Dear colleague,

An electron held on a catenoid has exactly one bound orbital state, whatever the radius of the neck, and that state has no angular momentum about the axis. A model of four basis functions gives this count in closed form, together with the Pöschl–Teller index λ = (√5 − 1)/2 that lies behind it. The full equation has the same count and the same index, and its level lies between −1/4 and −3/32 in units of the depth of the potential at the waist.

Take as the model system a thin semiconductor channel lining an hourglass-shaped via. Its radius at height z is r = a cosh(z/a), where a is the waist radius. I let z run over the whole real axis, so that the neck opens into two unbounded flares. I treat one electron with an isotropic effective mass m, apply no fields, and leave spin out of the count. The electron occupies the lowest transverse state of a confining well that is the same at every point of the surface. I take the limit of zero thickness and measure the energy E from that transverse level. Under these premises the motion along the surface obeys da Costa's thin-layer equation,

−(ħ²/2m)∇²ψ − (ħ²/2m)(M² − K)ψ = Eψ.   (1)

Here ∇² is the Laplace–Beltrami operator of the surface, M is the mean of the two principal curvatures and K is their product. By a bound state I mean a solution with E < 0 that is square-integrable over the surface.

Put u = z/a, call the azimuth φ, and abbreviate C = cosh u, S = 1/cosh u and T = tanh u. Since dr/dz = sinh u, the squared line element is a²C²(du² + dφ²). Both coordinates carry the same scale factor, which is what makes them isothermal. The area element is therefore a²C² du dφ, and ∇² = (∂²/∂u² + ∂²/∂φ²)/(a²C²).

The principal curvature along a meridian is −(d²r/dz²)/[1 + (dr/dz)²]^(3/2) = −S²/a. The one along a parallel is 1/(r[1 + (dr/dz)²]^(1/2)) = S²/a. Hence M = 0 and K = −S⁴/a², and the potential in (1) is the well

V = −U S⁴,   U = ħ²/(2ma²).   (2)

Write ψ = χ(u) exp(iℓφ) with integer ℓ, set ε = E/U = 2mEa²/ħ², and multiply (1) by C²/U. With primes for derivatives in u, the result is

−χ″ + (ℓ² − S² − εC²)χ = 0.   (3)

Neither a nor m appears in (3), so the number of bound states cannot depend on them. At ε = 0 the equation becomes

Dχ = −ℓ²χ,   D = −d²/du² − S².   (4)

D is the Pöschl–Teller operator −d²/du² − λ(λ + 1)S² with λ(λ + 1) = 1. The positive root is λ = (√5 − 1)/2 = 0.618. Notice that the eigenvalue in (4) is −ℓ², while the energy enters (3) with the weight C².

Three integrals keep these two roles apart. Each runs over all u and over one turn of φ:

Q = (1/2π) ∬ (|∂ψ/∂u|² + |∂ψ/∂φ|² − S²|ψ|²) du dφ,
N = (1/2π) ∬ C²|ψ|² du dφ,
P = (1/2π) ∬ |ψ|² du dφ.   (5)

N is the norm on the surface, apart from the factor 2πa², and integration by parts shows that Q/N is the mean energy in units of U. P is the norm that belongs to the Pöschl–Teller problem, and Q/P is the mean value of D + ℓ². The two quotients have the same numerator and positive denominators, so they have the same sign whenever both norms are finite.

Now for the model. I use three of the catenoid's mirror planes, x = 0, y = 0 and z = 0, with φ measured from the x axis. I keep one function without a node and, for each plane, one function that changes sign there:

ψ₀ = S^s,
ψ₁ = S^s T,
ψ₂ = √2 S^s cos φ,
ψ₃ = √2 S^s sin φ.   (6)

The exponent s > 0 sets the width. The functions ψ₀ and ψ₁ have ℓ = 0, while ψ₂ and ψ₃ span ℓ = ±1. Any two of the four have opposite parity under at least one reflection, so the 4 × 4 matrices of Q, N and P are all diagonal. The model is solved once their diagonal elements are known.

These follow from one recurrence. Let J(s) be the integral of S^(2s) over all u. The derivative of S^(2s)T is (2s + 1)S^(2s+2) − 2sS^(2s), and its integral vanishes, so J(s + 1) = 2sJ(s)/(2s + 1). With angle brackets for averages taken with the weight S^(2s)/J(s), this gives

⟨S²⟩ = 2s/(2s + 1),
⟨S⁴⟩ = 4s(s + 1)/[(2s + 1)(2s + 3)],
⟨C²⟩ = (2s − 1)/(2s − 2).   (7)

The last average needs s > 1. For s ≤ 1 the integrand S^(2s−2) does not decay, and N diverges.

For ψ₀ the derivative is −sT S^s, and T² = 1 − S². The gradient term is thus s²/(2s + 1), from which ⟨S²⟩ is to be subtracted. For ψ₂ and ψ₃ the azimuthal derivative adds 1 to that result. For ψ₁ the derivative is [(s + 1)S² − s]S^s. The average of the squared bracket is s(3s + 4)/[(2s + 1)(2s + 3)], and the potential term subtracts ⟨S²⟩ − ⟨S⁴⟩ = 2s/[(2s + 1)(2s + 3)]. The norms of ψ₁ are ⟨T²⟩ and ⟨C²⟩ − 1. In units of J(s) the diagonal elements are

Q₀ = s(s − 2)/(2s + 1),   P₀ = 1,   N₀ = (2s − 1)/(2s − 2);
Q₁ = s(3s + 2)/[(2s + 1)(2s + 3)],   P₁ = 1/(2s + 1),   N₁ = 1/(2s − 2);
Q₂ = Q₃ = (s² + 1)/(2s + 1),   P₂ = P₃ = 1,   N₂ = N₃ = N₀.   (8)

You can read the count from the signs. Q₁, Q₂ and Q₃ are positive for every s > 0, and Q₀ is negative for s < 2. Throughout the window 1 < s < 2, where the functions are normalisable on the surface and ψ₀ is wide enough to gain from the well, the model has exactly one negative level, and it has ℓ = 0.

Dividing Q by P gives the model's version of the Pöschl–Teller problem. Using 1 − λ² = λ to complete the square, I find

Q₀/P₀ = −λ² + (s − λ)²/(2s + 1).   (9)

The minimum lies at s = λ and equals −λ² = −0.382. At the same exponent Q₂/P₂ has its minimum, 1 − λ² = 0.618. One unit of angular momentum thus costs more than the well can return.

Dividing Q by N gives the model's energy levels, for s > 1:

ε₀ = 2s(s − 1)(s − 2)/(4s² − 1),
ε₁ = 2s(s − 1)(3s + 2)/[(2s + 1)(2s + 3)],
ε₂ = ε₃ = 2(s − 1)(s² + 1)/(4s² − 1).   (10)

In the middle of the window, at s = 3/2, they are

ε₀ = −3/32,   ε₁ = ε₂ = ε₃ = 13/32.   (11)

The best exponent for the negative level follows from dε₀/ds = 0, which is 4s⁴ − 11s² + 6s − 2 = 0. Its root in the window is s = 1.39, where ε₀ = −0.0983. The exponent λ that minimises (9) lies outside the window: S^λ has finite P but infinite N, so it is no state of the electron on the surface.

The general statement removes the restriction to four functions. Its first part is that a bound state exists. The kinetic operator in (1) is non-negative, and V is bounded and tends to zero on both flares. By Weyl's theorem any spectrum below zero then consists of isolated eigenvalues. The variational principle, applied to (11), guarantees such an eigenvalue with ℓ = 0 at or below ε = −3/32.

The second part is that no other bound state exists, and here the Pöschl–Teller reduction does the work. Define A = d/du + λT and its adjoint A† = −d/du + λT with respect to the plain measure du. Since T′ = S², multiplying out gives

A†A − λ² = D,
AA† − λ² = −d²/du² + λ(1 − λ)S².   (12)

The second operator is non-negative, because 0 < λ < 1. Suppose that χ is an eigenfunction of D with a negative eigenvalue. If Aχ did not vanish, it would be an eigenfunction of the second operator with the same negative eigenvalue, which is impossible. Therefore Aχ = 0, and χ is proportional to S^λ. So D has a single negative eigenvalue, −λ², and D is non-negative on all functions orthogonal to S^λ. The minimum of (9) has reproduced both this eigenvalue and its eigenfunction without error.

For angular momentum ℓ it follows that Q ≥ (ℓ² − λ²)P. A bound state has Q = εN < 0 and so requires |ℓ| < λ. As λ < 1, this leaves ℓ = 0.

Suppose next that ℓ = 0 held two independent bound states. They could be chosen orthogonal with the weight C², and (3) would then make Q negative for every non-zero combination of them. These combinations have finite P, since P ≤ N. One of them can be made orthogonal to S^λ in the measure du, because that is a single linear condition on two coefficients. For this combination Q ≥ 0, a contradiction. The catenoid therefore has exactly one bound state, as the model has. I call its energy E* = ε*U.

The same integrals bound this level from below. For a real function χ with ℓ = 0, expand the squares on the right of the next equation and drop the total derivative (Tχ²)′, whose integral vanishes:

Q + N/4 = ∫ [(χ′ + Tχ)² + (C/2 − S)²χ²] du.   (13)

The right side is positive for any non-zero χ, so Q/N > −1/4. Together with (11) this gives

−1/4 < ε* ≤ −3/32.   (14)

The Pöschl–Teller eigenvalue −λ² lies below this interval. You should therefore use it to count the states, and take their energy from (3).

To locate ε* within the interval I solve (3) on a mesh. The single bound state is the nodeless ground state and is even in u, so the half-line suffices. At the points u(j) = (j + 1/2)δ, with j = 0, 1, 2, …, central differences give

[2χ(j) − χ(j − 1) − χ(j + 1)]/δ² − χ(j)/cosh²u(j) = ε cosh²u(j) χ(j).   (15)

Evenness means χ(−1) = χ(0), and I set χ to zero at the first point beyond u = 4. With δ = 0.05 this matrix problem has one negative eigenvalue, ε* = −0.131. Doubling the step changes it by 1 × 10⁻⁴. The model at s = 3/2 thus recovers 72 percent of the binding energy, and at the best exponent 75 percent.

Only one of the model's levels, ε₀, lies below zero when the energies (10) are plotted across the window 1 < s < 2, in units of U so that the curves hold for every a and m. Its shallow minimum at s = 1.39 stays above the mesh level ε* = −0.131, as the variational principle requires, and ε* in turn lies above the lower bound −1/4.

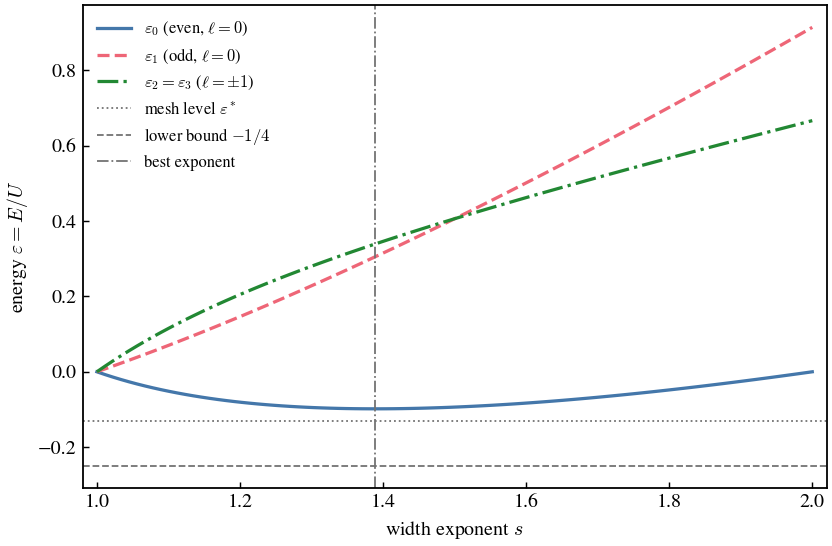

The model and the true state differ in their tails. The function ψ₀ equals (a/r)^s, a power of the radius. In (3), at large u, the term S² tends to zero and C² approaches exp(2u)/4 + 1/2. In the variable w = √|ε*| exp(u)/2 the equation then becomes the modified Bessel equation of order √(|ε*|/2), whose decaying solution falls as exp(−w)/√w. Since w approaches r/ξ, the true state falls exponentially along the flares, with the decay length

ξ = a/√|ε*| = 2.77 a.   (16)

For numbers, I assume an effective mass m = 0.2 mₑ, where mₑ is the free-electron mass, and three assumed waist radii, 1 nm, 2 nm and 5 nm. The following values belong to this model channel. Each line gives the well depth U, the four-function level −3U/32, the level E* from (15), and the decay length.

a = 1 nm:  U = 190 meV,  model level −17.9 meV,  E* = −24.9 meV,  ξ = 2.77 nm
a = 2 nm:  U = 47.6 meV,  model level −4.46 meV,  E* = −6.22 meV,  ξ = 5.54 nm
a = 5 nm:  U = 7.62 meV,  model level −0.714 meV,  E* = −0.995 meV,  ξ = 13.8 nm

For the waist of 2 nm, the bounds (14) confine the binding energy between 4.46 meV and 11.9 meV, and |E*| equals the thermal energy at a temperature of 72.2 K. Reading −λ²U as the level would give you a binding energy of 18.2 meV, too large by a factor of 2.9. If you halve the waist, the binding energy grows fourfold and the decay length is halved. No second level appears, because the kinetic energy and the curvature well both scale as 1/a².